Logarithmic threshold drift from border-trap filling in pulsed I-V

THE STATEMENT

An n-channel transistor has an oxide of thickness t_ox between channel and gate. Traps of uniform density N_t per volume lie in the oxide, and a trap at depth x captures a channel electron in the time τ(x) = t₀ exp(x/λ). A gate pulse of length t fills the traps to the depth x_m = λ ln(t/t₀) and shifts the threshold by

ΔV_t = (q N_t/ε_ox)(t_ox x_m − x_m²/2),  0 < x_m < t_ox.  (A)

This form belongs to a sharp filling front. If each trap fills by a first-order law, the shift for t ≫ t₀ and t ≪ t₀ exp(t_ox/λ) is

ΔV_t = (q N_t/ε_ox)(t_ox X − X²/2 − π²λ²/12),  X = λ[ln(t/t₀) + γ],  (B)

where γ = 0.5772 is Euler's constant. The comments below derive both forms.

Conventions: q > 0 is the elementary charge, and ε_ox is the absolute permittivity of the oxide. The coordinate x is zero at the channel face of the oxide and t_ox at the gate. ΔV_t is the threshold after the pulse time t minus the threshold with all these traps empty.

COMMENT 1, on "traps of uniform density"

N_t counts the traps that are empty before the pulse and can be filled during it. The premises on them are these:
– All are empty at t = 0, when the gate step sets up the channel at once.
– They exchange electrons with the channel, not with the gate or with each other.
– No captured electron is released before the current is read at the end of the pulse.
– t₀ and λ are the same for all traps and stay fixed during the pulse.

Capture of one electron changes the charge of a trap by −q, whether the empty trap was neutral or positive. If f(x,t) is the probability that a trap at depth x has been filled, the change in oxide charge density is therefore Δρ = −q N_t f. The charge state of the empty trap drops out.

COMMENT 2, on "t₀ exp(x/λ)"

The exponential follows from tunnelling into a flat barrier. Let Φ be the height of the barrier above the electron energy, m the electron's effective mass in the oxide, and let the barrier extend far beyond the traps considered. In the barrier the wave function obeys

(ħ²/2m) ψ″ = Φ ψ.

Its decaying solution is ψ ∝ exp(−κx) with κ = √(2mΦ)/ħ. Take the capture rate of a trap as proportional to the probability density of the channel electron at its site. The rate then varies as |ψ|² ∝ exp(−2κx), and the capture time as exp(2κx). Comparison with exp(x/λ) gives

λ = 1/(2κ) = ħ/[2√(2mΦ)].

The factor 2 comes from squaring the wave function: λ is the decay length of the density, half that of the amplitude. The prefactor t₀ is the capture time extrapolated to x = 0.

COMMENT 3, on "shifts the threshold"

Threshold is here the gate voltage at which the channel carries a stated reference charge per area. The shift is thus the change in gate voltage that restores the same channel charge after the traps have filled.

Let σ be the channel charge per area, and let the field vanish above the channel. All quantities are uniform in the plane. Gauss's law gives the displacement toward the gate,

D(x) = σ + ∫₀ˣ ρ(x′) dx′.

The potential drop from channel face to gate is the integral of D/ε_ox:

φ(0) − φ(t_ox) = (1/ε_ox)[σ t_ox + ∫₀^t_ox dx ∫₀ˣ ρ(x′) dx′].

In the double integral, a charge at x′ contributes for every x between x′ and t_ox, a stretch of length t_ox − x′. Exchanging the order of integration therefore gives

∫₀^t_ox dx ∫₀ˣ ρ(x′) dx′ = ∫₀^t_ox (t_ox − x) ρ(x) dx.

The gate voltage is V_G = φ(t_ox) − φ(0) + A(σ). The term A(σ) collects the work-function difference and the potential needed inside the channel. At fixed σ the field entering the channel is fixed, so A is unchanged when the oxide charge changes. Subtraction of the states before and after filling leaves

ΔV_t = −(1/ε_ox) ∫₀^t_ox (t_ox − x) Δρ dx = (q N_t/ε_ox) ∫₀^t_ox (t_ox − x) f dx.  (C)

Three consequences follow:
– Captured electrons raise the threshold of an n-channel device.
– The weight is the distance to the gate. A charge at the channel face counts fully, and a charge at the gate counts zero.
– The thickness and permittivity of the channel layer have dropped out with A(σ).

COMMENT 4, on "fills the traps to the depth x_m"

As a sharp front, the phrase means f = 1 where τ(x) < t and f = 0 where τ(x) > t. The boundary τ(x_m) = t gives t₀ exp(x_m/λ) = t, hence x_m = λ ln(t/t₀). Inserted in (C), this profile yields

∫₀^x_m (t_ox − x) dx = t_ox x_m − x_m²/2,

which proves (A). The condition 0 < x_m < t_ox is the time window t₀ < t < t₀ exp(t_ox/λ).

A first-order law gives the front a width. From ∂f/∂t = (1 − f)/τ and f = 0 at t = 0,

f = 1 − exp(−t/τ(x)) = 1 − exp[−e^(−(x − x_m)/λ)].

The profile depends on x − x_m alone. It therefore moves into the oxide without changing shape, apart from the cuts at the two oxide faces. At x_m the filled fraction is 1 − 1/e. Between the depths where nine tenths and one tenth of the traps are filled lies a distance of 3.08 λ.

COMMENT 5, on what the width of the front does to the shift

Put s = t/t₀ and u = s e^(−x/λ), so that f = 1 − e^(−u) and x = λ ln(s/u). Let P(x) = t_ox x − x²/2, whose derivative is t_ox − x. Integration by parts of the integral in (C), called J, gives

J = P(t_ox) f(t_ox) − ∫₀^t_ox P(x) (∂f/∂x) dx.

As x runs from 0 to t_ox, u falls from s to u₁ = s e^(−t_ox/λ). Since df = e^(−u) du,

J = P(t_ox)(1 − e^(−u₁)) + ∫_u₁^s P(λ ln(s/u)) e^(−u) du.

The first-order shift is thus an average of sharp-front shifts over front positions λ ln(s/u), with weight e^(−u), plus a term from the gate face.

Now extend the integral to 0 < u < ∞ and drop the gate-face term. The required integrals over this range are

∫ e^(−u) du = 1,
∫ e^(−u) ln u du = −γ,
∫ e^(−u) ln²u du = γ² + π²/6.

They are Γ(1), Γ′(1) and Γ″(1) for the gamma function. With ln(s/u) = ln s − ln u, the mean of x is X = λ(ln s + γ), and the mean of x² is X² + π²λ²/6. Hence

J∞ = t_ox X − X²/2 − π²λ²/12,

and multiplication by q N_t/ε_ox gives (B). The quadratic term has picked up half the variance of the front position.

COMMENT 6, on the price of extending the limits

At the gate end, P(t_ox) − P(x) = (x − t_ox)²/2 combines the dropped term with the added range 0 < u < u₁. Its contribution to J − J∞ is

(λ²/2) ∫₀^u₁ ln²(u₁/u) e^(−u) du ≤ λ² u₁,

because e^(−u) ≤ 1 and ∫₀^u₁ ln²(u₁/u) du = 2u₁.

At the channel end, the added range u > s has x = −λ ln(u/s) < 0. Its contribution to J − J∞ is

∫_s^∞ [t_ox λ ln(u/s) + (λ²/2) ln²(u/s)] e^(−u) du ≤ e^(−s)(t_ox λ/s + λ²/s²),

by the inequality ln(u/s) ≤ (u − s)/s. Both contributions are positive, so

0 < J − J∞ ≤ λ² s e^(−t_ox/λ) + e^(−s)(t_ox λ/s + λ²/s²).

The two conditions attached to (B), t ≫ t₀ and t ≪ t₀ exp(t_ox/λ), make the two parts of this bound small in turn.

COMMENT 7, on the meaning of t₀ in a fit

Since X = λ ln[t/(t₀ e^(−γ))], form (B) is form (A) with t₀ replaced by t₀ e^(−γ), less the constant (q N_t/ε_ox) π²λ²/12. A time constant obtained by matching X to a sharp-front depth is therefore 0.561 times the capture constant t₀ of the first-order law. At the same t₀, the two forms differ by

ΔV_t(B) − ΔV_t(A) = (q N_t/ε_ox)[γλ(t_ox − x_m) − γ²λ²/2 − π²λ²/12].

COMMENT 8, on "logarithmic"

Differentiation of (B) gives

dΔV_t/d ln t = (q N_t λ/ε_ox)(t_ox − X).

The slope per decade is ln 10 times this. It declines as the front moves toward the gate, so the shift is a quadratic in ln t. It approaches a straight line when X ≪ t_ox, with slope q N_t λ t_ox/ε_ox.

Two pulse lengths t₁ < t₂, with depths X₁ and X₂, give the difference

ΔV_t(t₂) − ΔV_t(t₁) = (q N_t λ/ε_ox) ln(t₂/t₁) [t_ox − (X₁ + X₂)/2].

In the straight-line limit the bracket becomes t_ox, and the drift yields the product N_t λ. A density N_t then requires a separate value of λ.

COMMENT 9, on "pulsed I-V"

The pulse measurement reads a current, and a model of the current turns it into a threshold. Take a channel of width W and length L, with mobility μ and gate capacitance per area C_g, all unchanged by the filling. Let the source be grounded, the contacts free of resistance, and the transistor in its linear region. At the point where the channel potential is V, the mobile charge per area has magnitude C_g(V_G − V_t − V). Current continuity, integrated along the channel, gives

I_D = (W/L) μ C_g ∫₀^V_D (V_G − V_t − V) dV = (W/L) μ C_g (V_G − V_t − V_D/2) V_D.

Let V_t0 be the threshold with empty traps and I₀ the corresponding current. At fixed V_G and V_D,

1 − I_D(t)/I₀ = ΔV_t(t)/(V_G − V_t0 − V_D/2).

The current falls during the pulse in proportion to the threshold shift.

COMMENT 10, a worked case: a model MoS₂ transistor on 90 nm SiO₂

The pulse lasts 1 ms, and V_G − V_t0 − V_D/2 is set to 10 V. The model assumes
– relative permittivity of the oxide 3.9,
– N_t = 10¹⁸ cm⁻³,
– t₀ = 1 ns,
– Φ = 3 eV and m = 0.4 electron masses.

The decay length from Comment 2 is λ = 0.0891 nm. The steps then run as follows.

Sharp front: x_m = λ ln(t/t₀) = 1.23 nm, and (A) gives ΔV_t = 0.510 V.

First-order filling: X = 1.28 nm, and (B) gives ΔV_t = 0.532 V. Numerical integration of (C) with the first-order profile gives 0.532 V. The first-order value lies 21.1 mV above the sharp-front value.

The plot below shows the threshold shift for pulse lengths around t₀ = 1 ns, with the oxide thickness and the trap and barrier parameters of this case held fixed. Form (B) merges with the integral (C) once t is several times t₀, but turns negative for short pulses, where the integral stays positive. The sharp front gives no shift before t₀ and stays below the first-order integral afterwards.

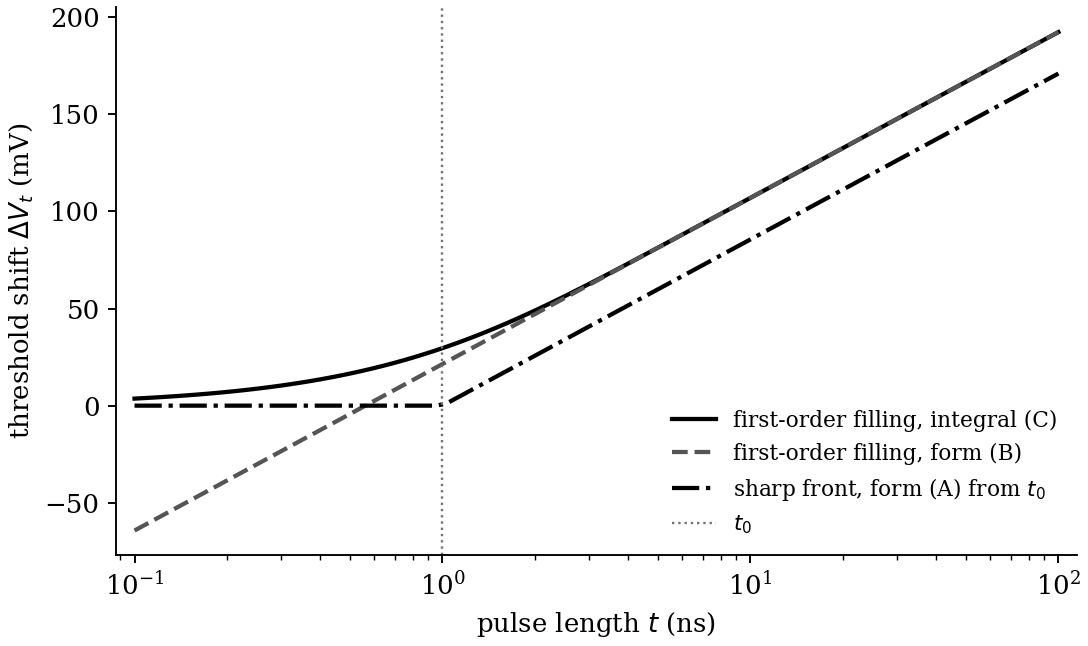

Slope at the end of the pulse: 84.4 mV per decade of time.

Current: by Comment 9, the drain current has fallen by 5.32 % from its value with empty traps.

These voltages and the current change are results of the model with its assumed trap and barrier parameters.